# Unique total energy and virial theorem in fully self-consistent GW

The total energy of an electron system can be obtained from its one-electron Green's function $G$ in four ways: by the formulas of Galitskii and Migdal, of Klein, and of Luttinger and Ward, and by integration over the coupling constant. When $G$ solves the GW equations self-consistently, the first three give one number, and so does the fourth if a differentiable branch of solutions at fixed electron number connects $G$ to the noninteracting solution. In the full one-electron space, the kinetic and potential parts of this energy obey the virial theorem. Both statements follow from one stationary functional and from its behaviour when amplitudes, energies and lengths are rescaled.

## 1. Premises and conventions

We use Hartree atomic units: lengths are in bohr and energies in hartree (27.21 eV). The premises are these.

1. The electrons are nonrelativistic, at zero temperature and chemical potential $\mu$. Their one-electron Hamiltonian is $h=t+u$, with kinetic energy $t=-\nabla^2/2$ and the Coulomb attraction $u$ of fixed point nuclei.
2. They interact through $v=\lambda/|\mathbf r_1-\mathbf r_2|$. The coupling constant $\lambda$ equals 1 for the physical system.
3. The self-energy is that of GW, built from the same $G$ that it produces, with the whole frequency dependence retained.
4. The sums and integrals below converge and may be differentiated term by term. The functionals are twice differentiable, and the solution varies differentiably with the parameters along the branch that is followed.

Sections 2 to 6 hold both in the full one-electron space and in a finite orthonormal basis. In a basis, one-electron quantities are matrices over orbitals, while interactions and the polarizability are matrices over orbital pairs.

Every Green's function considered, whether a solution or a trial function, has the form

$$G(i\omega)=\int\frac{A(e)\,de}{i\omega+\mu-e},\qquad \int A(e)\,de=1. \tag{1}$$

The spectral function $A(e)$ is a positive semidefinite operator. Its part below $\mu$ describes the removal of an electron, and its part above $\mu$ the addition of one. With $\xi=h-\mu$, the Green's function without interaction is $G_0=(i\omega-\xi)^{-1}$.

The symbol $\mathrm{tr}$ is the trace over position and spin, and $\mathrm{Tr}$ includes the frequency:

$$\mathrm{Tr}\,X=\int\frac{d\omega}{2\pi}\,e^{i\omega0^+}\,\mathrm{tr}\,X(i\omega).$$

The exponential lets us close the contour in the upper half of the $\omega$ plane. For a real pole position $a\neq0$ this gives the first of the following rules, with $\theta$ the unit step, and integration over $a$ gives the second:

$$\int\frac{d\omega}{2\pi}\frac{e^{i\omega0^+}}{i\omega-a}=\theta(-a),\qquad \int\frac{d\omega}{2\pi}\,e^{i\omega0^+}\ln\frac{i\omega-a_0}{i\omega-a}=\min(a,0)-\min(a_0,0). \tag{2}$$

The density matrix is therefore the occupied part of the spectrum:

$$\gamma=\int\frac{d\omega}{2\pi}\,e^{i\omega0^+}G(i\omega)=\int_{-\infty}^{\mu}A(e)\,de.$$

It gives the electron number $N=\mathrm{tr}\,\gamma$, the kinetic energy $T=\mathrm{tr}(t\gamma)$ and the nuclear attraction $V_{ne}=\mathrm{tr}(u\gamma)$.

## 2. The GW self-energy is a derivative

Let the labels 1, 2, 3 each stand for a position and a spin. The polarizability $P$ and the screened interaction $W$ are

$$P(1,2;i\nu)=\int\frac{d\omega}{2\pi}\,G(1,2;i\omega+i\nu)\,G(2,1;i\omega),\qquad W=(1-vP)^{-1}v. \tag{3}$$

Define the functional

$$\Phi[G]=\frac12\int d1\,d2\;v(1,2)\big[\gamma(1,1)\gamma(2,2)-\gamma(1,2)\gamma(2,1)\big]+\Phi_c,$$

$$\Phi_c=\frac12\int\frac{d\nu}{2\pi}\,\mathrm{tr}\big[\ln(1-vP)+vP\big]. \tag{4}$$

The first line contains the Hartree and exchange energies. The correlation part $\Phi_c$ sums the ring diagrams.

Now vary $G$. Since $\delta\,\mathrm{tr}\ln(1-vP)=-\mathrm{tr}(W\delta P)$,

$$\delta\Phi_c=-\frac12\int\frac{d\nu}{2\pi}\,\mathrm{tr}\big[(W-v)\,\delta P\big].$$

The variation $\delta P$ has two terms, one for each factor $G$. Equation (3) gives $P(1,2;i\nu)=P(2,1;-i\nu)$, and $W$ inherits this symmetry. The two terms thus contribute equally and cancel the factor 1/2. The same doubling occurs in the Hartree and exchange energies, so

$$\delta\Phi=\mathrm{Tr}(\Sigma\,\delta G), \tag{5}$$

$$\Sigma(1,2;i\omega)=\delta(1,2)\int d3\,v(1,3)\gamma(3,3)-v(1,2)\gamma(1,2)-\int\frac{d\nu}{2\pi}\,G(1,2;i\omega+i\nu)\,(W-v)(2,1;i\nu). \tag{6}$$

This is the GW self-energy, including the Hartree potential. A self-consistent solution $G_{sc}$ satisfies the Dyson equation

$$G^{-1}=G_0^{-1}-\Sigma[G]. \tag{7}$$

The first rescaling is one of amplitude. In (4) each factor $v$ comes with two factors $G$, so $\Phi[cG;\lambda]=\Phi[G;c^2\lambda]$ for a number $c$. Differentiating at $c=1$ and using (5) gives

$$V_{ee}\equiv\frac12\mathrm{Tr}(\Sigma G)=\lambda\,\frac{\partial\Phi}{\partial\lambda}\bigg|_G. \tag{8}$$

This defines the electron–electron energy $V_{ee}$. The identity holds for any $G$, self-consistent or not.

## 3. The Klein and Luttinger–Ward functionals

Let $\Omega_0$ be the sum of the negative eigenvalues of $\xi$, which is the grand potential $E-\mu N$ without interaction. Let $\tilde G=(G_0^{-1}-\Sigma[G])^{-1}$ be the result of one Dyson step starting from $G$. The two functionals are

$$\Omega_K[G]=\Omega_0+\mathrm{Tr}\ln(G_0^{-1}G)-\mathrm{Tr}(G_0^{-1}G-1)+\Phi[G], \tag{9}$$

$$\Omega_{LW}[G]=\Omega_0+\mathrm{Tr}\ln(G_0^{-1}\tilde G)-\mathrm{Tr}(\Sigma G)+\Phi[G]. \tag{10}$$

Here $\ln(G_0^{-1}G)$ means $\ln(-G)-\ln(-G_0)$, with principal logarithms.

**They agree at a solution.** Equation (7) says that $\tilde G=G$ and $G_0^{-1}G-1=\Sigma G$. Then (9) and (10) are equal term by term. Call their common value $\Omega$, and define the electronic energy as $E=\Omega+\mu N$.

**The Klein functional is stationary.** We vary $G$, $\xi$ and $\lambda$ in turn.

- A change $\delta G$ changes the logarithm by $\mathrm{Tr}(G^{-1}\delta G)$, the next term by $-\mathrm{Tr}(G_0^{-1}\delta G)$, and $\Phi$ according to (5).
- A change $d\xi$ at fixed $G(i\omega)$ changes $\Omega_0$ by $\mathrm{tr}(\gamma_0\,d\xi)$, where $\gamma_0$ is the density matrix of $G_0$. It changes the logarithm by $-\mathrm{Tr}(G_0\,d\xi)=-\mathrm{tr}(\gamma_0\,d\xi)$. These cancel, leaving $\mathrm{tr}(\gamma\,d\xi)$ from the third term.
- A change $d\lambda$ acts on $\Phi$ according to (8).

Together,

$$d\Omega_K=\mathrm{Tr}\big[(G^{-1}-G_0^{-1}+\Sigma)\,\delta G\big]+\mathrm{tr}(\gamma\,d\xi)+V_{ee}\,\frac{d\lambda}{\lambda}. \tag{11}$$

By (7) the first term vanishes at $G_{sc}$ for every $\delta G$. When a parameter changes, the response of $G$ therefore drops out of the first derivative of $\Omega$.

**The Luttinger–Ward functional is stationary too.** At fixed parameters, the logarithm in (10) changes by $\mathrm{Tr}(\tilde G\,\delta\Sigma)$. The next term changes by $-\mathrm{Tr}(G\,\delta\Sigma)-\mathrm{Tr}(\Sigma\,\delta G)$, and $\delta\Phi$ cancels the last piece. What remains is

$$\delta\Omega_{LW}=\mathrm{Tr}\big[(\tilde G-G)\,\delta\Sigma\big], \tag{12}$$

which vanishes at $G_{sc}$.

## 4. Scaling the energies gives the Galitskii–Migdal formula

The second rescaling stretches all energies, measured from $\mu$, by a factor $s>0$:

$$G_s(i\omega)=\frac1s\,G(i\omega/s),\qquad \xi\to s\xi,\qquad \lambda\to s\lambda.$$

The function $G_s$ still has the form (1). The substitution $\omega=s\omega'$ shows how each part of (9) responds.

- The density matrix is unchanged. The Hartree and exchange energies gain a factor $s$ from $\lambda$.
- The polarizability becomes $s^{-1}P(i\nu/s)$. The product $vP$ is then the old function evaluated at $\nu/s$, and the frequency integral multiplies $\Phi_c$ by $s$.
- The product $G_0^{-1}G$ is the old function evaluated at $\omega/s$, so both traces gain a factor $s$.
- The eigenvalues of $\xi$, and with them $\Omega_0$, gain a factor $s$.

Hence, for any $G$,

$$\Omega_K[G_s;s\xi,s\lambda]=s\,\Omega_K[G;\xi,\lambda].$$

Differentiate at $s=1$ with $G=G_{sc}$, using (11) on the left. The change of $G$ contributes nothing, and the other two terms give $\Omega=\mathrm{tr}(\gamma\xi)+V_{ee}$. Adding $\mu N$,

$$E=T+V_{ne}+V_{ee}. \tag{13}$$

The Dyson equation removes the self-energy from this result, because $\Sigma G=(i\omega+\mu-h)G-1$. Inserting this in $V_{ee}$, and then using (1) and (2), we find that $E$ equals

$$E_{GM}[G]=\frac12\mathrm{Tr}\big[(i\omega+\mu+h)G-1\big]=\frac12\int_{-\infty}^{\mu}\mathrm{tr}\big[(e+h)A(e)\big]\,de. \tag{14}$$

This is the Galitskii–Migdal formula.

## 5. Chemical potential and coupling-constant integral

Follow a branch of solutions. In (11) put $d\xi=dh-d\mu$, and add $d(\mu N)$. The terms in $d\mu$ cancel:

$$dE=\mathrm{tr}(\gamma\,dh)+V_{ee}\,\frac{d\lambda}{\lambda}+\mu\,dN. \tag{15}$$

The first term is the Hellmann–Feynman theorem for self-consistent GW.

At fixed $h$ and $\lambda$, equation (15) reads $dE=\mu\,dN$. Wherever $N$ varies along the branch,

$$\mu=\frac{dE}{dN}.$$

The chemical potential in the Green's function is then the slope of the total energy. If instead $A(e)$ has a gap around $\mu$, moving $\mu$ within the gap shifts the frequency contours without crossing a pole. In that case $dE=dN=0$, and the relation leaves $\mu$ free within the gap.

Next hold $h$ and $N$ fixed, and suppose that the branch extends from $\lambda=0$ to $\lambda=1$, with $\mu$ adjusted as needed. Integration of (15) gives

$$E=E_0+\int_0^1\frac{d\lambda}{\lambda}\,\frac12\mathrm{Tr}\big(\Sigma_\lambda G_\lambda\big). \tag{16}$$

Here $E_0$ is the sum of the $N$ lowest eigenvalues of $h$, counting spin, and $G_\lambda$ is the self-consistent solution at coupling $\lambda$.

**The Klein, Luttinger–Ward and Galitskii–Migdal energies of a self-consistent solution are thus equal, and on such a branch the coupling-constant integral gives the same value.** The energy is unique in this sense: it belongs to the solution and does not depend on which formula is used.

## 6. Errors away from self-consistency

Take a trial function $G=G_{sc}+x\Delta$ of the form (1), with $x$ small. Define $E_K=\Omega_K+\mu N$ and $E_{LW}=\Omega_{LW}+\mu N$, keeping $\mu$ and $N$ at the values of the solution. By (11) and (12), the linear terms of their Taylor series in $x$ vanish:

$$E_K[G]-E=O(x^2),\qquad E_{LW}[G]-E=O(x^2). \tag{17}$$

Formula (14) is linear in $G$, so its error is

$$E_{GM}[G]-E=\frac x2\,\mathrm{Tr}\big[(i\omega+\mu+h)\Delta\big].$$

This is of first order unless the trace happens to vanish.

## 7. Scaling the coordinates gives the virial theorem

The third rescaling is one of length, and we first work in the full one-electron space. Define the unitary operator $U$ by $(U\psi)(\mathbf r)=\kappa^{3/2}\psi(\kappa\mathbf r)$. Consider two nuclei, of charges $Z_A$ and $Z_B$, placed at $\pm R/2$ on an axis through the origin.

Traces are unchanged by a unitary transformation. Evaluating (9) at $UGU^\dagger$ is therefore the same as evaluating it at $G$ with transformed operators:

$$t\to\kappa^2t,\qquad u(\mathbf r;R)\to u(\mathbf r/\kappa;R)=\kappa\,u(\mathbf r;\kappa R),\qquad v\to\kappa v.$$

The last two relations hold because a Coulomb potential is inversely proportional to distance. Thus

$$\Omega_K\big[UGU^\dagger;\,t+u(R)-\mu,\,\lambda\big]=\Omega_K\big[G;\,\kappa^2t+\kappa u(\kappa R)-\mu,\,\kappa\lambda\big].$$

Differentiate at $\kappa=1$ with $G=G_{sc}$. On the left, $G$ changes at fixed parameters, so the derivative is zero. On the right, the parameters change at fixed $G$, and (11) gives

$$0=2T+V_{ne}+V_{ee}+R\,\mathrm{tr}\Big(\gamma\,\frac{\partial u}{\partial R}\Big). \tag{18}$$

**Atoms and atomic ions.** With one nucleus at the origin the last term is absent. Writing $V=V_{ne}+V_{ee}$ and using (13),

$$2T+V=0,\qquad E=-T. \tag{19}$$

**Diatomic molecules.** Add the nuclear repulsion $V_{nn}=Z_AZ_B/R$ to both the energy and the potential energy: $E_{tot}=E+V_{nn}$ and $V=V_{ne}+V_{ee}+V_{nn}$. At fixed $N$, equation (15) gives

$$R\,\frac{dE_{tot}}{dR}=R\,\mathrm{tr}\Big(\gamma\,\frac{\partial u}{\partial R}\Big)-V_{nn}.$$

Eliminating the trace with (18),

$$2T+V=-R\,\frac{dE_{tot}}{dR}. \tag{20}$$

At the equilibrium bond length the right side is zero.

**A finite basis.** The operator $U$ leads out of a finite basis, so the basis has to be scaled with it. For an atom, take orbitals $\zeta^{3/2}f_j(\zeta\mathbf r)$ with a common scale $\zeta$. The matrices of $t$, $u$ and $v$ are proportional to $\zeta^2$, $\zeta$ and $\zeta$. In (15) this means $dh=(2t+u)\,d\zeta/\zeta$, with $d\zeta/\zeta$ in the place of $d\lambda/\lambda$. At fixed $N$,

$$\zeta\,\frac{dE}{d\zeta}=2T+V. \tag{21}$$

The virial theorem holds in such a basis when the energy is stationary in $\zeta$.

## 8. Illustration: the H⁻ ion

### The self-consistent solution

We model H⁻, with nuclear charge $Z=$ 1, in an assumed basis of one orbital, $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$, for each spin. All values below are those of this model. The orbital has kinetic energy $\zeta^2/2$ and nuclear attraction $-Z\zeta$. Its charge cloud produces the potential $[1-(1+\zeta r)e^{-2\zeta r}]/r$, and averaging this over the cloud gives the Coulomb integral $J$:

$$h=\frac{\zeta^2}{2}-Z\zeta,\qquad J=\frac58\,\zeta.$$

For each spin take $G=1/(i\omega+\mu-\varepsilon)$ with $\varepsilon<\mu$, so that $N=2$. Both poles in the integrand of (3) lie on the same side of the contour, so $P=0$, $W=v$ and $\Phi_c=0$. Equation (6) gives $\Sigma=2\lambda J-\lambda J=\lambda J$. The Dyson equation is satisfied by $\varepsilon=h+\lambda J$. In this basis the self-consistent GW solution thus coincides with the Hartree–Fock solution.

At $\lambda=1$ the four energy formulas read:

| Formula | Terms | Sum |
|---|---|---|
| Klein (9) and Luttinger–Ward (10), plus $\mu N$ | $2(h-\mu)+2J-2J+J+2\mu$ | $2h+J$ |
| Galitskii–Migdal (14) | $\varepsilon+h$ | $2h+J$ |
| Coupling constant (16) | $2h+\int_0^1J\,d\lambda$ | $2h+J$ |

They agree for every $\zeta$, whereas the virial theorem needs (21) to vanish. At $\zeta=Z$, for example, $2T+V=$ 0.625 hartree.

The energy $E=\zeta^2-2Z\zeta+5\zeta/8$ is stationary at $\zeta=Z-5/16$, that is, at 0.6875. There $T=$ 0.4727, $V_{ne}=$ −1.375 and $V_{ee}=$ 0.4297 hartree. The potential energy is $V=$ −0.9453 hartree, which equals $-2T$. The total energy is $E=-T=$ −0.4727 hartree, or −12.86 eV.

### A trial function with screening

Keep this $\zeta$ and $\lambda=1$. The level lies at $\varepsilon=$ −0.0215 hartree, so we may choose $\mu=0$. Move a fraction $x$ of the spectral weight to an empty satellite at an assumed energy $b=$ 1 hartree:

$$G_x=\frac{1-x}{i\omega-\varepsilon}+\frac{x}{i\omega-b}.$$

The difference $G_x-G_{sc}$ is proportional to $x$, and transitions between the two poles now screen the interaction. Define

$$D=b-\varepsilon,\qquad q=2Jx(1-x),\qquad w=\sqrt{D^2+2Dq},\qquad g^2=\frac{JDq}{w}.$$

Contour integration of (3), (4) and (6), with $P$ summed over spin, gives

$$JP=-\frac{2Dq}{\nu^2+D^2},\qquad \Phi=J(1-x)^2+\Phi_c,\qquad \Phi_c=\frac{w-D-q}{2},$$

$$\Sigma=J(1-x)+g^2\Big[\frac{1-x}{i\omega-\varepsilon+w}+\frac{x}{i\omega-b-w}\Big].$$

Since $J$ and $q$ enter in proportion to the coupling, (8) yields $\mathrm{Tr}(\Sigma G_x)=2J(1-x)^2-q(w-D)/w$.

By (2), the first two terms of (9) or (10) together equal the sum of the negative poles minus the sum of the negative zeros of the Green's function in the logarithm, counted for both spins. The zero of $G_x$ lies at $b-xD$, which is positive for the values of $x$ used below. In (9) these two terms therefore give $2\varepsilon$, and the next trace is $\mathrm{Tr}(G_0^{-1}G_x-1)=2(1-x)J$.

For (10) we need $\tilde G$, which is the upper left element of $(i\omega-M)^{-1}$ with

$$M=\begin{pmatrix}\varepsilon-Jx&g\sqrt{1-x}&g\sqrt x\\ g\sqrt{1-x}&\varepsilon-w&0\\ g\sqrt x&0&b+w\end{pmatrix}.$$

Its zeros are $\varepsilon-w$ and $b+w$, and its poles are the eigenvalues of $M$. For the values of $x$ used below, two eigenvalues are negative. Write the third, positive one as $b+w+y$. The trace of $M$ fixes the sum of the other two, and the first two terms of (10) become $2(\varepsilon-Jx-y)$.

Collecting terms, with $E=2\varepsilon-J$,

$$E_{GM}-E=-xE,\qquad E_K-E=Jx^2+\Phi_c,$$

$$E_{LW}-E=-Jx^2+\Phi_c+\frac{q(w-D)}{w}-2y.$$

The errors, in hartree, are:

| $x$ | $E_{GM}-E$ | $E_K-E$ | $E_{LW}-E$ |
|---|---|---|---|
| 0.1 | 0.0473 | 0.00293 | −0.00327 |
| 0.01 | 0.00473 | 2.54 × 10⁻⁵ | −2.58 × 10⁻⁵ |
| 0.001 | 4.73 × 10⁻⁴ | 2.49 × 10⁻⁷ | −2.50 × 10⁻⁷ |

To leading order in $x$, $\Phi_c=-J^2x^2/D$ and $q(w-D)/w=4J^2x^2/D$. Second-order perturbation theory for $M$ gives $y=g^2x/(2D)=J^2x^2/D$. The Klein and Luttinger–Ward errors therefore start as $+Cx^2$ and $-Cx^2$, where $C=J(1-J/D)$ equals 0.249 hartree.

From the second row to the third, the Galitskii–Migdal error falls tenfold and the other two fall about a hundredfold, as (17) requires. The Luttinger–Ward values lie below $E$, so stationarity fixes the order of the error without making the functional an upper bound. At $x=0$ all three errors vanish and the formulas return the single self-consistent energy.

The Klein and Luttinger–Ward errors leave zero with a horizontal tangent and bend in opposite directions, while the Galitskii–Migdal error rises along a straight line of slope $-E$. The figure shows all three against the satellite weight $x$, at fixed $\zeta=$ 0.6875, $b=$ 1 hartree and $\lambda=1$. The two stationary functionals follow the parabolas $\pm Cx^2$ at small $x$ and stay closer to $E$ than the Galitskii–Migdal formula over the whole range shown.

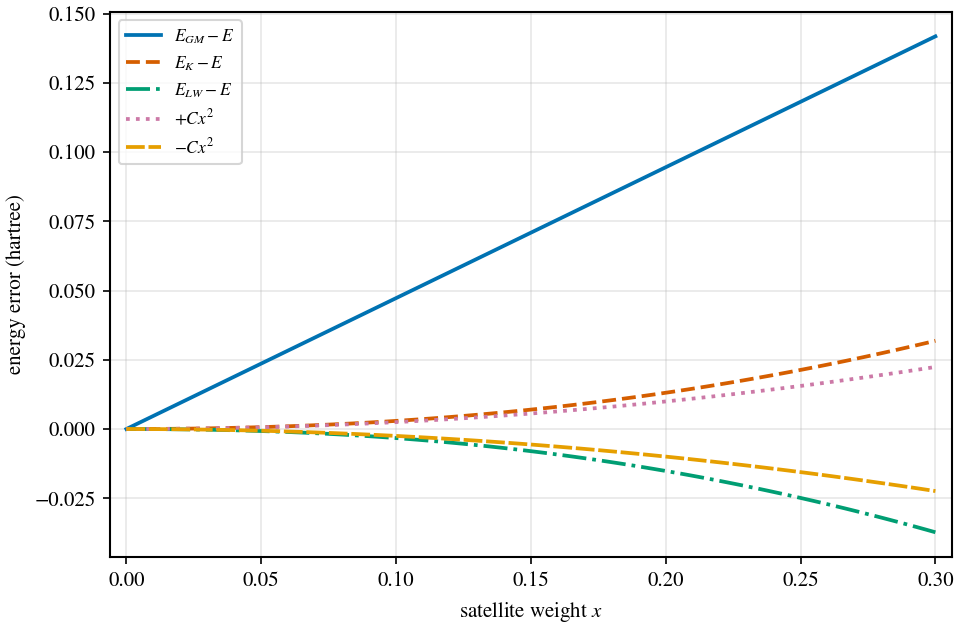

